# The triangle criterion for the honeycomb gap: limits and scaling

**The model.** Take non-interacting electrons on a honeycomb lattice with one orthonormal orbital per site and zero on-site energy on both sublattices. The three nearest-neighbour matrix elements are $-t_1,-t_2,-t_3$, with all $t_j>0$ and $t_2\ge t_3$. The bond vectors are $\boldsymbol\delta_1=(-a,0)$ and $\boldsymbol\delta_{2,3}=(a/2,\pm\sqrt3a/2)$. The $2\times2$ Bloch Hamiltonian has zero diagonal and the off-diagonal element $-\sum_j t_je^{i\mathbf k\cdot\boldsymbol\delta_j}$.

Measure the wave vector from the zone-edge point M, so that $\mathbf k=(2\pi/(3a),0)+\mathbf q$. Put $u=bq_x$ and $w=cq_y$, with $b=3a/2$ and $c=\sqrt3a/2$. After the phase of bond 1 is factored out, the bands are $\pm E$ with

$$E=|t_1-z|,\qquad z=t_2e^{i(u+w)}+t_3e^{i(u-w)}. \tag{1}$$

**What dimensions decide.** Define

$$s=t_2+t_3,\quad d=t_2-t_3,\quad r=\frac{t_1}{s},\quad \eta=\frac ds,\quad \Delta=t_1-s .$$

Among the hoppings, $a$ and $\hbar$, length enters through $a$ alone and time through $\hbar$ alone. The gap is therefore $s$ times a function of $r$ and $\eta$. Velocities carry the scale $sa/\hbar$, and masses the scale $\hbar^2/(sa^2)$.

A homogeneous deformation at fixed hoppings changes the linear map from $\mathbf q$ to $(u,w)$ and leaves the set of energies unchanged. Strain thus acts on the gap through the hoppings.

**Why a triangle appears.** From (1),

$$|z|^2=s^2\cos^2w+d^2\sin^2w .$$

As $w$ varies, $|z|$ takes every value from $d$ to $s$, while $u$ sets the phase of $z$ freely. The minimum of $E$ is then the distance from $t_1$ to the interval $[d,s]$, and the gap is twice that distance:

$$E_g=2s\,\max(0,\;r-1,\;\eta-r). \tag{2}$$

The bands touch if and only if $d\le t_1\le s$. Since $t_3\le t_2$, this says that no hopping exceeds the sum of the other two, so that the three complex terms can close into a triangle. For $t_1>s$ the gap lies at M and equals

$$E_g=2\Delta=2(t_1-t_2-t_3),$$

and each band has the width $2s$. The branch $r<\eta$ is the same result with $t_2$ as the largest hopping.

A gapless window $\eta\le r\le1$ lies between two linear branches in the plot of $E_g/s$ against $r$, drawn from (2) for $\eta=0$, $1/3$ and $2/3$. The window narrows from the left as $t_2$ and $t_3$ become more unequal, and for $\eta=0$ it extends down to $r=0$. Above $r=1$ the three curves coincide, since the gap there depends on the two weaker hoppings only through their sum.

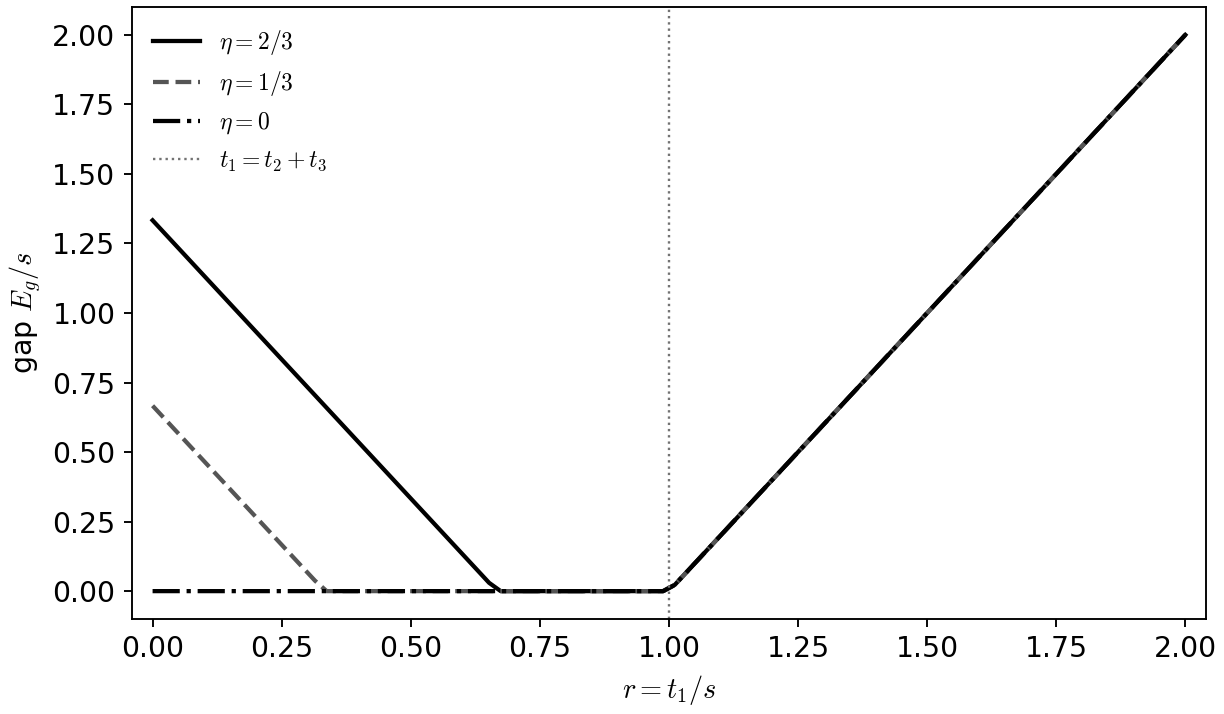

**What the triangle's area measures.** For $\eta<r<1$ the triangle and its mirror image give two Dirac points per zone. The condition $|z|=t_1$ places them at $w=\pm w_D$, with

$$\sin^2w_D=\frac{1-r^2}{1-\eta^2}. \tag{3}$$

There the Jacobian of $(\mathrm{Re}\,z,\mathrm{Im}\,z)$ with respect to $(u,w)$ has the magnitude $2t_2t_3|\sin2w_D|$, which is four times the area $A$ of the triangle. The principal velocities $v_1,v_2$ of each cone therefore obey

$$\hbar^2v_1v_2=4bcA=bc\,s^2\sqrt{(1-r^2)(r^2-\eta^2)} .$$

Their product vanishes when the triangle flattens.

**Small $r$: chains.** For $\eta=0$ the zeros lie at $u=0$, $\cos w=r$. Linearising (1) there gives

$$\hbar v_x=bsr,\qquad \hbar v_y=cs\sqrt{1-r^2}=cs\left[1-\tfrac12r^2+O(r^4)\right].$$

As $r\to0$ the lattice separates into uniform chains along $y$, and no gap opens. The two velocities cross at $r=1/2$, the point of equal hoppings. For $\eta>0$ the chains have alternating bonds. A gap then opens below $r=\eta$ and tends to $2d$, with the correction $-2t_1$.

**Just below $r=1$: the cones merge.** Put $\lambda=1-r$ and expand (3) for $\lambda\ll1-\eta^2$:

$$w_D=\sqrt{\frac{2\lambda}{1-\eta^2}}\left[1+\lambda\left(\frac1{3(1-\eta^2)}-\frac{1}{4}\right)+\dots\right].$$

The Dirac points approach M as $(1-r)^{1/2}$, whereas the gap on the other side grows linearly in $r-1$. To second order about M,

$$E^2=\Delta^2+t_1s\,(u+\eta w)^2+s\Delta(1-\eta^2)\,w^2 . \tag{4}$$

For $\Delta<0$ the last coefficient is negative, so M is a saddle at the energy $|\Delta|$. For $\Delta>0$ it is a minimum.

**Above $r=1$: masses.** The square root of (4) gives, to the same order,

$$E=\Delta+\frac{sr}{2(r-1)}(u+\eta w)^2+\frac s2(1-\eta^2)\,w^2 .$$

Define the inverse mass tensor as $\hbar^{-2}\partial^2E/\partial q_i\partial q_j$. Electrons and holes share it, because the bands are $\pm E$. For $\eta=0$,

$$m_x=\frac{\hbar^2}{sb^2}\left(1-\frac1r\right),\qquad m_y=\frac{\hbar^2}{sc^2},\qquad \frac{m_y}{m_x}=3+\frac3{r-1}. \tag{5}$$

Thus $m_x$ vanishes with the gap, while $m_y$ is independent of $t_1$.

**Small and large $\eta$.** At fixed $s$ and $r>1$ the gap does not depend on $\eta$. The geometric mean of the principal masses does:

$$\bar m=\frac{\hbar^2}{sbc}\sqrt{\frac{r-1}{r(1-\eta^2)}} .$$

For small $\eta$ it rises by the factor $1+\eta^2/2+\dots$. For $\eta\to1$, where bond 3 is cut, it diverges according to $(1-\eta^2)^{-1/2}=\tfrac12\sqrt{t_2/t_3}\,(1+t_3/t_2)$.

**One scaling form covers both sides.** For $\eta=0$, equation (1) becomes

$$E^2=(t_1-s\cos w)^2+4t_1s\cos w\,\sin^2(u/2). \tag{6}$$

Let $r\to1$ with $u$ of order $|r-1|$ and $w$ of order $|r-1|^{1/2}$. At leading order,

$$(E/s)^2=\left(r-1+\tfrac12w^2\right)^2+u^2 .$$

At $r=1$ the band is linear in $u$ and quadratic in $w$. The crossover energy is $|\Delta|$. For $|\Delta|\ll E\ll s$ the term $r-1$ drops out, and the gapped and gapless lattices share this critical spectrum.

**Where the parabola ends.** Along $w=0$ and for $r>1$, equation (6) reads $E^2=\Delta^2+4t_1s\sin^2(u/2)$. Its expansion is

$$E=\Delta+\frac{sr\,u^2}{2(r-1)}\left[1-\left(\frac1{12}+\frac{r}{4(r-1)^2}\right)u^2+\dots\right].$$

Define the crossover $u_\times$ by equality of the two terms in $E^2$:

$$u_\times=2\arcsin\frac{r-1}{2\sqrt r}=(r-1)\left[1-\frac{r-1}2+\dots\right]. \tag{7}$$

Near threshold the band is parabolic for $|u|\ll u_\times$ and linear for $u_\times\ll|u|\ll1$. For $r>3+2\sqrt2$ equation (7) has no real solution, and $\Delta^2$ is the larger term along the whole line.

**Large $r$: dimers.** For $t_1\gg s$, expansion of (1) gives

$$E=t_1-\mathrm{Re}\,z+\frac{(\mathrm{Im}\,z)^2}{2t_1}+O(s^3/t_1^2). \tag{8}$$

The levels $\pm t_1$ of isolated dimers broaden into bands, and the gap is $2t_1(1-1/r)$. The crossover between the near-threshold and dimer regimes can be placed at $r=2$. There the gap equals the band width, and the two terms of the mass ratio in (5) are equal.

**How much strain reaches the threshold.** For a graphene-like model assume $t_j=t_0\exp[-\beta(l_j/a-1)]$, where $l_j$ is the bond length and $\beta>0$. Stretch all bond vectors by $1+\epsilon$ along $y$, keeping their $x$ components fixed. Then $l_1=a$ and $l_{2,3}=\tfrac a2\sqrt{1+3(1+\epsilon)^2}$. The condition $t_1=2t_2$ requires $l_2/a=1+L$ with $L=(\ln2)/\beta$, so

$$\epsilon_c=\sqrt{\frac{4(1+L)^2-1}{3}}-1=\frac{4}{3}L-\frac{2}{9}L^2+O(L^3).$$

The scale $t_0$ drops out. The series applies for large $\beta$, and for small $\beta$ the threshold approaches $2(1+L)/\sqrt3-1$. An assumed $\beta$ = 3 gives $\epsilon_c$ = 0.299, against 0.308 from the first term and 0.296 from two terms.

**Numbers for a phosphorene-like model.** Assume $t_1$ = 3.67 eV, $t_2$ = 1.22 eV and $t_3$ = 1.22 eV, on the regular lattice with an assumed bond length $a$ = 0.22 nm. Then $\eta=0$, and $t_1$ exceeds $s$ = 2.44 eV. The following values belong to this model, with $m_e$ the free-electron mass.

| Quantity | Value |
|---|---|
| Ratio $r$ | 1.50 |
| Gap $2\Delta$ | 2.46 eV |
| Band width $2s$ | 4.88 eV |
| $m_x/m_e$ | 0.0961 |
| $m_y/m_e$ | 0.860 |
| $m_y/m_x$ | 8.95 |
| Crossover $u_\times$ | 0.414 |
| Crossover wave number $u_\times/b$ | 1.25 nm⁻¹ |

Since $1<r<2$, the model lies on the near-threshold side of the dimer crossover. The series in (7) gives 0.504 with one term and 0.377 with two, which bracket $u_\times$. At $u=\pi/2$, $w=0$, the dimer expansion (8) gives 4.48 eV, against 4.41 eV from (1).

Closing the gap requires lowering $t_1$ by 33.5 % at fixed $t_2$ and $t_3$, or raising both weak hoppings to 1.83 eV at fixed $t_1$.